\section*{Question}

An undoped Al$_x$Ga$_{1-x}$N barrier of thickness $d$ = 25 nm lies on GaN. I write the bound polarisation charge per area at the heterojunction as $\sigma = ax$. For the surface barrier $\phi_b$ (in volts) and the conduction-band offset $\Delta E_c$ I write $\phi_b-\Delta E_c/q = u_0+u_1x$. The surface has been oxidised, which I describe by a higher $u_0$ at unchanged $a$, $u_1$ and $d$.

At which aluminium fraction does the electron gas appear, and how does its density $n_s$ grow above that fraction? Does the higher $u_0$ change the threshold, the slope of $n_s$ against $x$, or both?

\section*{Answer}

The threshold moves and the slope stays. With $\varepsilon$ the permittivity of the barrier, $u_0>0$ and $ad>\varepsilon u_1$,
\begin{equation}
x_{\min}=\frac{\varepsilon u_0}{ad-\varepsilon u_1},
\qquad
n_s=\frac{ad-\varepsilon u_1}{qd}\,(x-x_{\min})
\quad\text{for } x\ge x_{\min},
\label{eq:result}
\end{equation}
and $n_s=0$ for $x<x_{\min}$. The derivation follows the conduction-band edge from the surface to the channel and requires that it arrive at the Fermi level.

\subsection*{Conventions and premises}

The elementary charge is $q>0$, and $n_s$ is a number of electrons per area. The coordinate $z$ runs from the top face of the AlGaN ($z=0$) to the heterojunction ($z=d$) and on into the GaN. The field $E$ is the $z$ component of the electric field. The permittivity $\varepsilon$ is absolute, that is, it includes the vacuum permittivity. The constants $a$, $u_0$ and $d$ are positive, while $u_1$ may have either sign.

\begin{enumerate}
\item The layers are laterally uniform. The barrier has uniform composition and uniform built-in polarisation, and it contains no free or fixed charge. Its permittivity does not depend on $x$.
\item The crystal is oriented so that the bound charge $\sigma$ at the heterojunction is positive. The GaN contains no charge besides the electrons of the channel, and the field below these electrons is zero.
\item The structure is in equilibrium, so that one Fermi level $E_F$ holds from the top face of the AlGaN to the channel.
\item The surface barrier is defined at the top face of the AlGaN, beneath the oxide: $E_c(0^+)-E_F=q\phi_b$.
\item The offset is $\Delta E_c=E_c(d^-)-E_c(d^+)$, which is positive when the GaN edge is the lower one.
\item The channel is empty while $E_c(d^+)>E_F$. When it holds electrons, $E_c(d^+)=E_F$. This sets the channel Fermi energy to zero; Step 6 lifts this premise.
\item The two linear laws hold for $0\le x\le X$, with $X\le 1$.
\end{enumerate}

By premise 4 the oxide enters through $\phi_b$ alone. Its thickness and its charges need no separate description, and $d$ is the thickness of the AlGaN beneath it.

\subsection*{Step 1: the field in the barrier}

Let $P_A$ and $P_G$ be the $z$ components of the built-in polarisation in AlGaN and GaN. The displacement is $D=\varepsilon E+P_A$ in the barrier. There is no free charge there, so $D$ is constant; since $P_A$ is uniform, $E$ is constant too.

Now take a Gauss box with one face just inside the barrier and the other in the GaN below all channel electrons. The field at the lower face is zero, so $D=P_G$ there. The free charge enclosed per area is $-qn_s$, hence
\begin{equation}
P_G-(\varepsilon E+P_A)=-qn_s .
\end{equation}
The bound charge at the junction is $\sigma=P_A-P_G$. Therefore
\begin{equation}
E=\frac{qn_s-\sigma}{\varepsilon}.
\label{eq:field}
\end{equation}
The box encloses the whole electron layer, so this result does not depend on how the electrons are spread along $z$.

\subsection*{Step 2: the band edge across the barrier}

In a layer of uniform composition the band edge follows the electron's electrostatic energy $-qV$. With $E=-dV/dz$,
\begin{equation}
\frac{dE_c}{dz}=-q\frac{dV}{dz}=qE .
\end{equation}
Integration from $0$ to $d$ with the constant field \eqref{eq:field} gives
\begin{equation}
E_c(d^-)=E_c(0^+)+\frac{qd}{\varepsilon}\,(qn_s-\sigma).
\label{eq:tilt}
\end{equation}
For $qn_s<\sigma$ the edge falls from the surface towards the junction. Each added channel electron reduces this fall.

\subsection*{Step 3: closing the band diagram}

Subtract $\Delta E_c$ to pass into the GaN, and insert $E_c(0^+)=E_F+q\phi_b$:
\begin{equation}
\frac{E_c(d^+)-E_F}{q}
=\phi_b-\frac{\Delta E_c}{q}-\frac{d}{\varepsilon}\,(\sigma-qn_s).
\label{eq:closure}
\end{equation}
This relation holds for an empty and for an occupied channel. The two linear laws turn it into
\begin{equation}
\frac{E_c(d^+)-E_F}{q}
=u_0+u_1x-\frac{ad}{\varepsilon}\,x+\frac{qd}{\varepsilon}\,n_s .
\label{eq:linear}
\end{equation}

\subsection*{Step 4: the threshold and the density}

Define $K=ad-\varepsilon u_1$ and collect the terms in $x$:
\begin{equation}
\frac{E_c(d^+)-E_F}{q}=\frac{\varepsilon u_0-Kx+qd\,n_s}{\varepsilon}.
\label{eq:K}
\end{equation}

Take $K>0$ first and write $x_{\min}=\varepsilon u_0/K$. For an empty channel, $n_s=0$ and
\begin{equation}
\frac{E_c(d^+)-E_F}{q}=\frac{K}{\varepsilon}\,(x_{\min}-x).
\label{eq:empty}
\end{equation}
This distinguishes two cases.

\begin{itemize}
\item For $x<x_{\min}$ the edge of the empty channel lies above $E_F$, in agreement with premise 6. An occupied channel would need $E_c(d^+)=E_F$, and \eqref{eq:K} would then give a negative $n_s$. The channel is therefore empty.
\item For $x>x_{\min}$ an empty channel would have its edge below $E_F$, which premise 6 excludes. The channel is occupied and $E_c(d^+)=E_F$.
\end{itemize}

In the second case the numerator of \eqref{eq:K} vanishes, so that
\begin{equation}
n_s=\frac{Kx-\varepsilon u_0}{qd}
=\frac{K}{qd}\,(x-x_{\min}).
\end{equation}
This is \eqref{eq:result}. At $x=x_{\min}$ the density is zero, so the two cases join continuously.

The condition $K>0$ means $d>\varepsilon u_1/a$, and it holds for every thickness if $u_1\le 0$. If instead $K\le 0$, then $Kx-\varepsilon u_0<0$ for every $x\ge 0$. The edge of the empty channel then stays above $E_F$, and no aluminium fraction produces an electron gas. For $K>0$ the threshold lies inside the range of the linear laws if $\varepsilon u_0<KX$.

The threshold has a direct reading in voltages. The bare polarisation charge produces a voltage $axd/\varepsilon$ across the barrier, and at $x_{\min}$ this voltage equals $u_0+u_1x$. A thicker barrier reaches that equality at a smaller fraction, since
\begin{equation}
\frac{\partial x_{\min}}{\partial d}=-\frac{a\varepsilon u_0}{K^2}<0 .
\label{eq:thickness}
\end{equation}

\subsection*{Step 5: what the oxidised surface changes}

Let the constant term rise from $u_0$ to $u_0'$ while $a$, $u_1$, $\varepsilon$ and $d$ stay the same. Then $K$ is unchanged, and
\begin{equation}
\frac{x_{\min}'}{x_{\min}}=\frac{u_0'}{u_0},
\qquad
\frac{dn_s'}{dx}=\frac{dn_s}{dx}=\frac{K}{qd}.
\end{equation}
The threshold grows in proportion to the constant term, while the slope above threshold is the same for both surfaces. At a fraction above both thresholds the densities differ by
\begin{equation}
n_s-n_s'=\frac{\varepsilon\,(u_0'-u_0)}{qd},
\label{eq:loss}
\end{equation}
which does not depend on $x$. At a fraction between $x_{\min}$ and $x_{\min}'$, the change of surface removes the electron gas altogether.

\subsection*{Step 6: a nonzero channel Fermi energy}

Now replace premise 6 by a relation $E_F-E_c(d^+)=qv(n_s)$ for the occupied channel, where $v$ is continuous and strictly increasing and $v(0)=0$. Equation \eqref{eq:K} becomes
\begin{equation}
qn_s+\frac{\varepsilon}{d}\,v(n_s)=\frac{K}{d}\,(x-x_{\min}).
\label{eq:fermi}
\end{equation}
The left side starts at zero, increases strictly and grows without bound. A positive density therefore exists if and only if $x>x_{\min}$, and it is unique. The threshold is the same as before. The density above it is lower, because $v(n_s)>0$.

For an explicit case, take zero temperature and one parabolic subband with isotropic mass $m$ and two spin states, its bottom at $E_c(d^+)$. Filling all states up to the wave number $k_F$ gives
\begin{equation}
n_s=2\int_0^{k_F}\frac{2\pi k\,dk}{(2\pi)^2}=\frac{k_F^2}{2\pi},
\qquad
qv=\frac{\hbar^2k_F^2}{2m}=\frac{\pi\hbar^2}{m}\,n_s .
\end{equation}
With this $v$, equation \eqref{eq:fermi} is linear in $n_s$ and has the solution
\begin{equation}
n_s=\frac{1}{1+\ell/d}\,\frac{K}{qd}\,(x-x_{\min}),
\qquad
\ell=\frac{\pi\varepsilon\hbar^2}{mq^2}.
\label{eq:dos}
\end{equation}
The Fermi energy thus multiplies the slope by $d/(d+\ell)$ and leaves $x_{\min}$ untouched.

\subsection*{Numerical illustration}

Consider a model barrier with $d$ = 25 nm and $x$ = 0.25. The following parameters are assumed: $a$ = 0.08 C/m$^2$, a relative permittivity of 9, and $u_1$ = −0.4 V. The constant term is assumed to be 0.8 V before oxidation and 1.2 V after it. The results belong to this model.

The coefficient common to both surfaces is $K=ad-\varepsilon u_1$ = 2.03 × 10⁻⁹ C/m. It is positive, so a threshold exists. Equation \eqref{eq:result} gives:

\begin{center}
\begin{tabular}{lccc}
Surface & $u_0$ (V) & $x_{\min}$ & $n_s$ (cm$^{-2}$) \\
\hline
before oxidation & 0.8 & 0.0314 & 1.11 × 10¹³ \\
oxidised & 1.2 & 0.0471 & 1.03 × 10¹³
\end{tabular}
\end{center}

The chosen fraction lies above both thresholds, so \eqref{eq:loss} applies: the higher $u_0$ costs 7.96 × 10¹¹ cm$^{-2}$. On either surface, one percentage point of aluminium adds 5.07 × 10¹¹ cm$^{-2}$. Raising the aluminium fraction by the threshold shift of 1.57 percentage points therefore restores the density that the barrier had before oxidation.

The density leaves zero at a higher aluminium fraction on the oxidised surface, and above both thresholds the two lines run parallel. Plotted is $n_s$ from \eqref{eq:result} against $x$ for $u_0$ = 0.8 V and 1.2 V, with $d$ = 25 nm and the same $a$, $u_1$ and $\varepsilon$ as in the table.

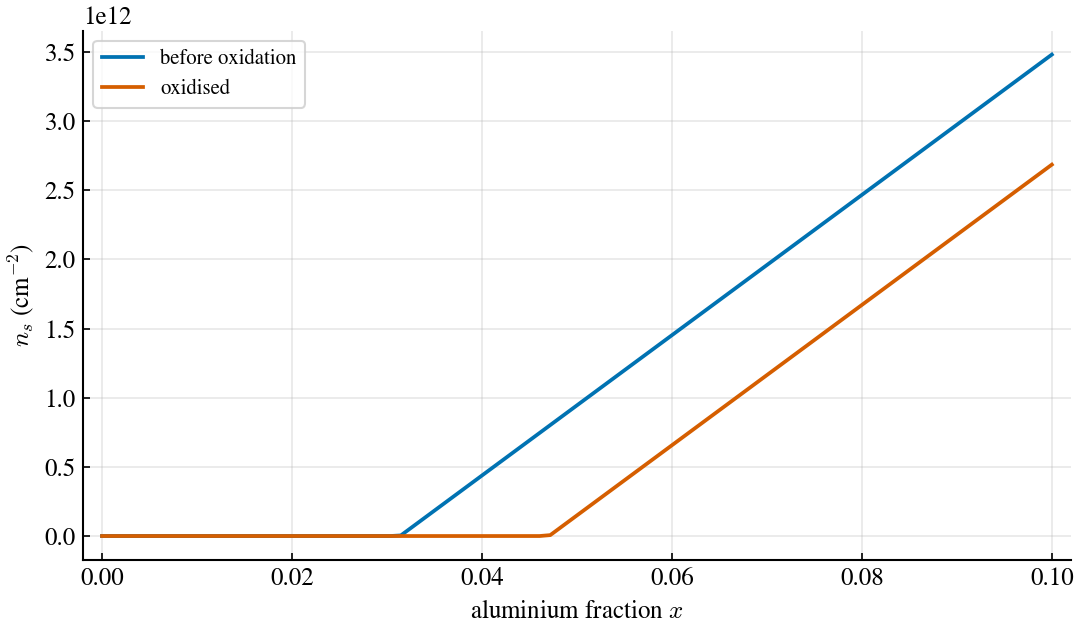

With an assumed channel mass of 0.2 electron masses, the length in \eqref{eq:dos} is $\ell$ = 0.595 nm. The density under the oxidised surface then becomes 1.01 × 10¹³ cm$^{-2}$ instead of 1.03 × 10¹³ cm$^{-2}$, and the threshold remains at $x_{\min}$ = 0.0471.